# Why are there two formulas for charge sharing in a dynamic gate, and which one applies?

I am working on a dynamic PLA row with a 5 V supply. The row line, of capacitance $C_L$, is precharged to $V_{DD}$ and then left floating. One input rises, and an NMOS transistor connects the line to a large internal diffusion node $C_a$, which is empty. The path from that node to ground stays off, so logically the row should stay high.

If I conserve charge and give both capacitors the same final voltage, the row drops by $V_{DD}C_a/(C_L+C_a)$. If I say instead that the NMOS stops conducting when its source is one threshold below its gate, I get $(C_a/C_L)(V_{DD}-V_T)$. The first expression has no threshold in it, and the second exceeds $V_{DD}$ for large enough $C_a$. How does the answer follow from the transistor equations, where is the boundary between the two, and how fast does the drop develop?

---

## Answer

Each formula holds on its own side of the ratio $C_a/C_L=V_T/(V_{DD}-V_T)$, and the drop is the smaller of the two. The transistor current can vanish in two ways: the gate overdrive runs out, or the drain–source voltage does. Each way corresponds to a definite voltage of the internal node, and that node, rising from zero, settles at the lower of the two voltages.

### 1. Premises and conventions

All voltages are measured from ground. Call the output voltage $V_o(t)$, the voltage of the internal node $V_a(t)$, and the transistor between them M. The drop

$$\Delta V(t)=V_{DD}-V_o(t)$$

is positive when the output falls, and $\Delta V_\infty$ is its limit at long times. The model has four premises.

**P1. Capacitances.** $C_L$ and $C_a$ are positive and constant, and each returns to a fixed potential. There is no capacitance between the gate of M and either node, and the channel stores no charge.

**P2. Isolation.** For $t\ge0$, charge enters or leaves the two nodes through the channel of M and by no other path. The precharge transistor and the path to ground are off, there is no keeper, and leakage is set to zero.

**P3. Initial state and drive.** At $t=0$ we have $V_o=V_{DD}$ and $V_a=0$. The gate of M steps to $V_{DD}$ at that instant and stays there. The body is grounded.

**P4. Transistor.** M follows the quasi-static square law with gain factor $\beta>0$ and threshold $0<V_T<V_{DD}$, without subthreshold current or channel-length modulation. For $V_{DS}\ge0$ the current from drain to source is

$$I=\begin{cases}0, & V_{GS}-V_T\le0\quad\text{(off)},\\[2pt] \tfrac{\beta}{2}(V_{GS}-V_T)^2, & 0<V_{GS}-V_T\le V_{DS}\quad\text{(saturation)},\\[2pt] \beta\left[(V_{GS}-V_T)V_{DS}-\tfrac12V_{DS}^2\right], & V_{DS}<V_{GS}-V_T\quad\text{(triode)}.\end{cases}$$

The threshold is constant except where the body effect of Section 7 is included. Two abbreviations are used throughout:

$$r=\frac{C_a}{C_L},\qquad V_c=V_{DD}-V_T .$$

### 2. The current in terms of the node voltages

The source of an NMOS transistor is the channel terminal at the lower potential. At the start this is the internal node, and Section 4 shows that it remains so. Hence

$$V_{GS}-V_T=V_c-V_a,\qquad V_{DS}=V_o-V_a .$$

Charging the internal node therefore reduces the overdrive although the gate voltage is fixed. The overdrive is zero at $V_a=V_c$, so $V_c$ is the *cut-off level* of the internal node.

The saturation condition $V_{DS}\ge V_{GS}-V_T$ becomes $V_o\ge V_c$, because $V_a$ cancels from both sides. Equivalently, a conducting M is saturated when $\Delta V\le V_T$ and in the triode region when $\Delta V>V_T$.

For the triode current use the identity $ab-b^2/2=[a^2-(a-b)^2]/2$ with $a=V_c-V_a$ and $b=V_o-V_a$, so that $a-b=V_c-V_o$. With the notation $(x)_+=\max(x,0)$, the three cases of P4 combine into

$$I=\frac{\beta}{2}\left[(V_c-V_a)_+^2-(V_c-V_o)_+^2\right].\tag{1}$$

In the triode region both terms are present, in saturation the second is zero, and in the off state both are zero.

### 3. Charge conservation

By P1 and P2, the current that discharges one capacitor charges the other:

$$C_L\frac{dV_o}{dt}=-I,\qquad C_a\frac{dV_a}{dt}=I.\tag{2}$$

Adding the two equations shows that $C_LV_o+C_aV_a$ is constant. By P3 its value is $C_LV_{DD}$. Dividing by $C_L$ gives

$$V_o=V_{DD}-rV_a,\qquad \Delta V=rV_a.\tag{3}$$

This holds at every instant and in every operating region of M. It is one relation between two voltages, so a second condition, which must come from the transistor, is needed to fix the final state.

From (3), the drain–source voltage is

$$V_o-V_a=V_{DD}-(1+r)V_a=(1+r)(V_e-V_a),\qquad V_e=\frac{V_{DD}}{1+r}.\tag{4}$$

It is zero at $V_a=V_e$, so $V_e$ is the *equal-voltage level* of the internal node.

### 4. Where the transfer stops

Inserting (3) in (1) makes the current a function of $V_a$ alone, and the problem reduces to one equation:

$$C_a\frac{dV_a}{dt}=I(V_a),\qquad V_a(0)=0.\tag{5}$$

Define $V_f=\min(V_c,V_e)$, which is positive. The following four steps show that $V_a$ tends to $V_f$.

**The current is positive for $0\le V_a<V_f$.** Since $V_a<V_c$, the first term in (1) is positive. Since $V_a<V_e$, equation (4) gives $V_o>V_a$, so the second term is smaller than the first.

**The current is zero at $V_a=V_f$.** If $V_f=V_e$, then $V_o=V_a$ and the two terms cancel. If $V_f=V_c<V_e$, then $V_o>V_a=V_c$ and both terms vanish.

**The node does not reach $V_f$ in finite time.** The function $(x)_+^2$ has a continuous derivative, so $I(V_a)$ is Lipschitz continuous on the interval from $0$ to $V_f$. By the Picard–Lindelöf theorem, two different solutions of the differential equation cannot meet. The constant $V_a=V_f$ is a solution, so the solution that starts at zero stays below it. In particular $V_o>V_a$ at all finite times, which confirms the choice of source in Section 2.

**The node comes arbitrarily close to $V_f$.** By the first and third steps, $V_a(t)$ increases and is bounded, so it has a limit. Suppose the limit were below $V_f$. On the closed interval from zero to that limit the current would be continuous and positive, and would have a positive minimum $I_{\min}$. Then (5) would give $V_a\ge I_{\min}t/C_a$, which is unbounded. This contradiction shows that the limit is $V_f$.

With (3), the output falls monotonically, and its final drop is

$$\Delta V_\infty=r\min(V_c,V_e)=\min\left[\frac{C_a}{C_L}(V_{DD}-V_T),\;V_{DD}\frac{C_a}{C_L+C_a}\right].\tag{6}$$

The gain factor $\beta$ is absent from (6). The argument used three properties of the current: it is Lipschitz continuous, it is positive while both the overdrive and $V_{DS}$ are positive, and it is zero when either of them is zero. Any current law with these properties gives the same final state.

### 5. The two regimes

To see which level is lower, subtract them and use $V_{DD}-V_c=V_T$:

$$V_e-V_c=\frac{V_{DD}-(1+r)V_c}{1+r}=\frac{V_T-rV_c}{1+r}=\frac{V_c\,(r_b-r)}{1+r},\tag{7}$$

where the boundary ratio is

$$r_b=\frac{V_T}{V_{DD}-V_T}.$$

The sign of (7) is the sign of $r_b-r$. Equation (6) therefore splits into

$$\boxed{\;\Delta V_\infty=\begin{cases}\dfrac{C_a}{C_L}\,(V_{DD}-V_T), & \dfrac{C_a}{C_L}\le\dfrac{V_T}{V_{DD}-V_T},\\[12pt] V_{DD}\,\dfrac{C_a}{C_L+C_a}, & \dfrac{C_a}{C_L}>\dfrac{V_T}{V_{DD}-V_T}.\end{cases}\;}\tag{8}$$

**Cut-off regime, $r<r_b$.** The internal node tends to $V_c$ and takes the charge $C_aV_c$ from the output. The overdrive runs out while a voltage remains across the switch. By (4) and (7) that voltage is $V_T-rV_c>0$. The equal-voltage formula fails here because it would require the internal node to rise above $V_c$, where M is off.

**Equalising regime, $r>r_b$.** Both nodes tend to $V_e$. The transistor stays on, with the remaining overdrive

$$\delta=V_c-V_e=\frac{rV_c-V_T}{1+r}>0,\tag{9}$$

and the current dies away because $V_{DS}$ does. The cut-off formula fails here because it would put the output at $V_{DD}-rV_c$, below the internal node at $V_c$. To get there, current would have to flow from the lower voltage to the higher one.

Three consequences follow from (8).

First, the branches join. At $r=r_b$ the cut-off branch gives $r_bV_c=V_T$. Since $1+r_b=V_{DD}/V_c$, the equalising branch gives $V_{DD}r_b/(1+r_b)=V_T$ as well.

Second, both branches increase with $r$, so the regime can be read from the drop itself. A final drop smaller than $V_T$ belongs to the cut-off regime, and one larger than $V_T$ to the equalising regime. As $r\to\infty$ the drop tends to $V_{DD}$ from below, so the unbounded growth of the cut-off formula lies outside its range.

Third, the ratio of the two expressions is

$$\frac{V_{DD}\,r/(1+r)}{rV_c}=\frac{1+r_b}{1+r}.$$

It exceeds one for $r<r_b$ and is less than one for $r>r_b$. Either formula, used on the wrong side of the boundary, overestimates the drop.

Which formula gives the drop at a given capacitance ratio, and how far off is the other? The plot shows both against $r$ for $V_{DD}=$ 5 V and an assumed $V_T=$ 0.8 V: the drop $\Delta V_\infty$ is always the lower curve, and the two cross at $r_b=$ 0.190, where it equals $V_T$. To the left of the crossing the equal-voltage formula is too high by less than a factor $1+r_b=$ 1.19, while to the right the cut-off formula departs ever further from the drop and eventually exceeds $V_{DD}$.

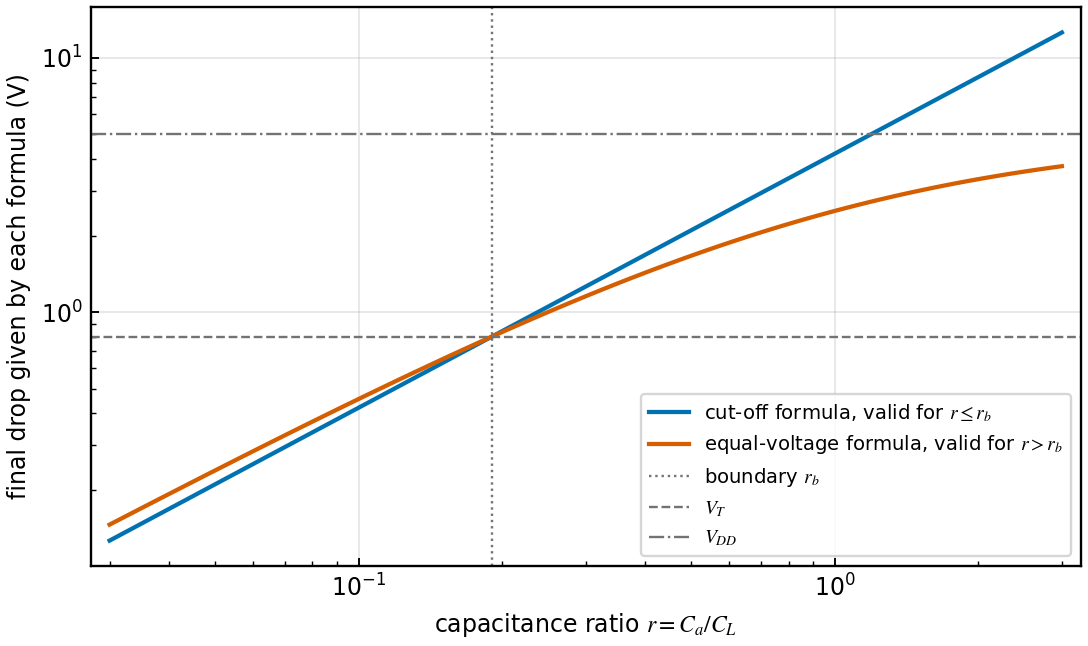

### 6. How fast the drop develops

**The saturated stage.** At $t=0$ the drop is zero, so M starts in saturation in both regimes. Put $u=V_c-V_a$. Equations (1) and (5) give

$$\frac{du}{dt}=-\frac{\beta}{2C_a}u^2,\qquad\text{so}\qquad\frac{d}{dt}\frac1u=\frac{\beta}{2C_a}.$$

Integrating from $u(0)=V_c$ gives $1/u=1/V_c+\beta t/(2C_a)$. Solving for $V_a$ and using (3),

$$V_a=V_c\,\frac{t}{t+\tau},\qquad \Delta V=rV_c\,\frac{t}{t+\tau},\qquad \tau=\frac{2C_a}{\beta V_c}.\tag{10}$$

Inverting this, a drop $d$ with $d\le V_T$ and $d<rV_c$ is reached at the time

$$t(d)=\tau\,\frac{d}{rV_c-d}.\tag{11}$$

For $r\le r_b$ we have $rV_c\le V_T$, so the drop in (10) stays below $V_T$ and M remains saturated. Equation (10) is then the whole solution. Half of the final drop has developed at $t=\tau$ and nine tenths at $t=9\tau$. Cut-off is approached as a limit, with a remaining overdrive $V_c\tau/(t+\tau)$.

**The triode stage.** For $r>r_b$ the drop reaches $V_T$ at the finite time

$$t_1=\tau\,\frac{V_T}{rV_c-V_T}.\tag{12}$$

At that moment $V_o=V_c$ and $V_a=V_T/r$. The output keeps falling, so M is in the triode region from then on. Take $w=V_o-V_a$ as the variable. Equations (3) and (4) give

$$V_a=V_e-\frac{w}{1+r},\qquad V_o=V_e+\frac{rw}{1+r}.$$

Factor the difference of squares in (1) and insert these two expressions:

$$I=\beta w\left(V_c-\frac{V_o+V_a}{2}\right)=\beta w\left(\delta+\frac{\kappa w}{2}\right),\qquad \kappa=\frac{1-r}{1+r}.$$

By (4) and (5), $dw/dt=-(1+r)I/C_a$, which is

$$\frac{dw}{dt}=-\frac{w}{\tau_2}\left(1+\frac{\kappa w}{2\delta}\right),\qquad \tau_2=\frac{C_a}{(1+r)\beta\delta}.$$

Dividing by $-w^2$ makes this linear in $1/w$:

$$\frac{d}{dt}\left(\frac1w+\frac{\kappa}{2\delta}\right)=\frac{1}{\tau_2}\left(\frac1w+\frac{\kappa}{2\delta}\right).$$

The bracket therefore grows as $e^{(t-t_1)/\tau_2}$. At $t_1$ we have $w_1=V_c-V_T/r$, which by (9) equals $(1+r)\delta/r$. The starting value of the bracket is then

$$\frac{r}{(1+r)\delta}+\frac{1-r}{2(1+r)\delta}=\frac{1}{2\delta}.$$

Solving for $w$, and using $\Delta V=rV_a=r(V_{DD}-w)/(1+r)$, we obtain for $t\ge t_1$

$$w=\frac{2\delta}{e^{(t-t_1)/\tau_2}-\kappa},\qquad \Delta V=\frac{rV_{DD}}{1+r}\left(1-\frac{w}{V_{DD}}\right).\tag{13}$$

Since $|\kappa|<1$, the denominator of $w$ is positive, and $w$ tends to zero exponentially. The long-time limits of (10) and (13) reproduce the two branches of (8).

In the equalising regime, nine tenths of the final drop has developed when $w=V_{DD}/10$. Provided $w_1\ge V_{DD}/10$, this happens in the triode stage, at

$$t_{9/10}=t_1+\tau_2\ln\left(\frac{20\,\delta}{V_{DD}}+\kappa\right).\tag{14}$$

### 7. Which threshold to use when there is a body effect

The source of M rises while its body stays grounded. To include the body effect, replace the constant threshold in P4 by

$$V_T(V_a)=V_{T0}+\gamma\left(\sqrt{\Phi+V_a}-\sqrt{\Phi}\right).$$

Here $0<V_{T0}<V_{DD}$ is the threshold at zero source voltage, $\gamma>0$ is the body coefficient and $\Phi>0$ is the surface potential at inversion.

The overdrive $V_{DD}-V_a-V_T(V_a)$ decreases strictly with $V_a$. It is positive at $V_a=0$ and negative at $V_a=V_{DD}$, so it has a single zero $\tilde V_c$ between them. With $s=\sqrt{\Phi+\tilde V_c}$, the condition of zero overdrive is the quadratic

$$s^2+\gamma s-\left(V_{DD}-V_{T0}+\Phi+\gamma\sqrt\Phi\right)=0.$$

Its positive root gives

$$s=-\frac\gamma2+\sqrt{\frac{\gamma^2}{4}+V_{DD}-V_{T0}+\Phi+\gamma\sqrt\Phi},\qquad \tilde V_c=s^2-\Phi.\tag{15}$$

Charge conservation is unchanged, and the current still has the three properties listed in Section 4. The final drop is therefore $r\min(\tilde V_c,V_e)$. Equation (8) holds with $V_T$ replaced by

$$\tilde V_T=V_{DD}-\tilde V_c=V_T(\tilde V_c),$$

which is **the threshold evaluated at the cut-off level**. Because $\tilde V_T>V_{T0}$, the body effect raises the boundary to $\tilde r_b=\tilde V_T/\tilde V_c$ and reduces the drop in the cut-off regime. For $r>\tilde r_b$ it leaves the final drop unchanged. This substitution concerns the final state; the waveforms of Section 6 rest on a constant threshold.

### 8. Keeping the drop within a limit

Suppose the next gate tolerates a drop $D$, with $0<D<V_{DD}$. The output falls monotonically, so the limit is respected at all times if $\Delta V_\infty\le D$.

The minimum in (6) is at most $D$ when at least one of its two entries is. The first entry requires $r\le D/(V_{DD}-V_T)$, and the second requires $r\le D/(V_{DD}-D)$. The larger of these bounds decides:

$$\frac{C_a}{C_L}\le r_{\max}=\frac{D}{V_{DD}-\max(V_T,D)}.\tag{16}$$

A tolerance smaller than one threshold thus leads to the cut-off formula, and a larger one to the equal-voltage formula.

The drop can also be reduced by changing P3 so that the internal node starts at a voltage $V_0$, with $0\le V_0<V_c$. Charge conservation then reads $\Delta V=r(V_a-V_0)$, and the equal-voltage level becomes $(V_{DD}+rV_0)/(1+r)$. The cut-off level does not move. The argument of Section 4 gives

$$\Delta V_\infty=r\min\left(V_c-V_0,\;\frac{V_{DD}-V_0}{1+r}\right).\tag{17}$$

For $D<V_T$ and $r>r_{\max}$, choose

$$V_0=V_c-\frac{D}{r}.\tag{18}$$

The first entry of (17) then gives a drop $D$. The second gives $(rV_T+D)/(1+r)$, which is larger than $D$, so the first one applies and the limit is met.

### 9. Numerical illustration: the PLA row

Take a model row with $V_{DD}=$ 5 V. Its pull-down path is M in series with a group of parallel transistors, whose common drain diffusion is the internal node. That node was emptied in the preceding evaluation, and M was off during precharge. Now M turns on while the whole group stays off.

The assumed parameters are $C_L=$ 150 fF, $C_a=$ 100 fF, a constant threshold $V_T=$ 0.8 V, a gain factor $\beta=$ 0.2 mA/V² and a tolerated drop $D=$ 0.5 V. All the results below belong to this model.

**Regime and final drop.** The cut-off level is $V_c=$ 4.20 V, and the boundary ratio is $r_b=$ 0.190, which corresponds to an internal capacitance of 28.6 fF. The row has $r=$ 0.667, above the boundary, so it equalises. By (8) the drop is **2 V**, and both nodes tend to 3 V. The transistor is left with an overdrive $\delta=$ 1.20 V.

The cut-off formula would give a drop of 2.80 V. It would leave the row at 2.20 V, below the internal node at 4.20 V, which Section 4 excludes.

**Time course.** The time constants are $\tau=$ 238 ps and $\tau_2=$ 250 ps. The triode stage begins with $w_1=$ 3 V, which exceeds $V_{DD}/10$, so (14) applies. Equations (3), (11), (12) and (14) give:

| Event | $t$ (ps) | $V_o$ (V) | $V_a$ (V) |
|---|---|---|---|
| Gate rises | 0 | 5.00 | 0 |
| Drop reaches $D$ | 51.8 | 4.50 | 0.75 |
| M leaves saturation | 95.2 | 4.20 | 1.20 |
| Nine tenths of the final drop | 498 | 3.20 | 2.70 |
| Final state | $\infty$ | 3.00 | 3.00 |

The row leaves its tolerance while M is still saturated. By P2 it has no source of charge from which to recover before the next precharge.

**Meeting the tolerance.** Since $D<V_T$, equation (16) gives $r_{\max}=D/V_c=$ 0.119, so the internal node may have at most 17.9 fF. A node of that size is in the cut-off regime. It tends to 4.20 V while the row tends to 4.50 V, and 0.300 V remains across the switch. The equal-voltage formula would overestimate this drop as 0.532 V. Alternatively, by (18), the original 100 fF node meets the tolerance if it starts at $V_0=$ 3.45 V.

**With the body effect.** Take $V_{T0}=$ 0.8 V, with assumed values $\gamma=$ 0.5 $\mathrm{V}^{1/2}$ and $\Phi=$ 0.6 V. Equation (15) gives $\tilde V_c=$ 3.57 V and $\tilde V_T=$ 1.43 V, and the boundary moves to $\tilde r_b=$ 0.402. The largest empty node that meets the tolerance grows to 21.0 fF. The 100 fF node still lies above the boundary, so the row still equalises and drops by 2 V.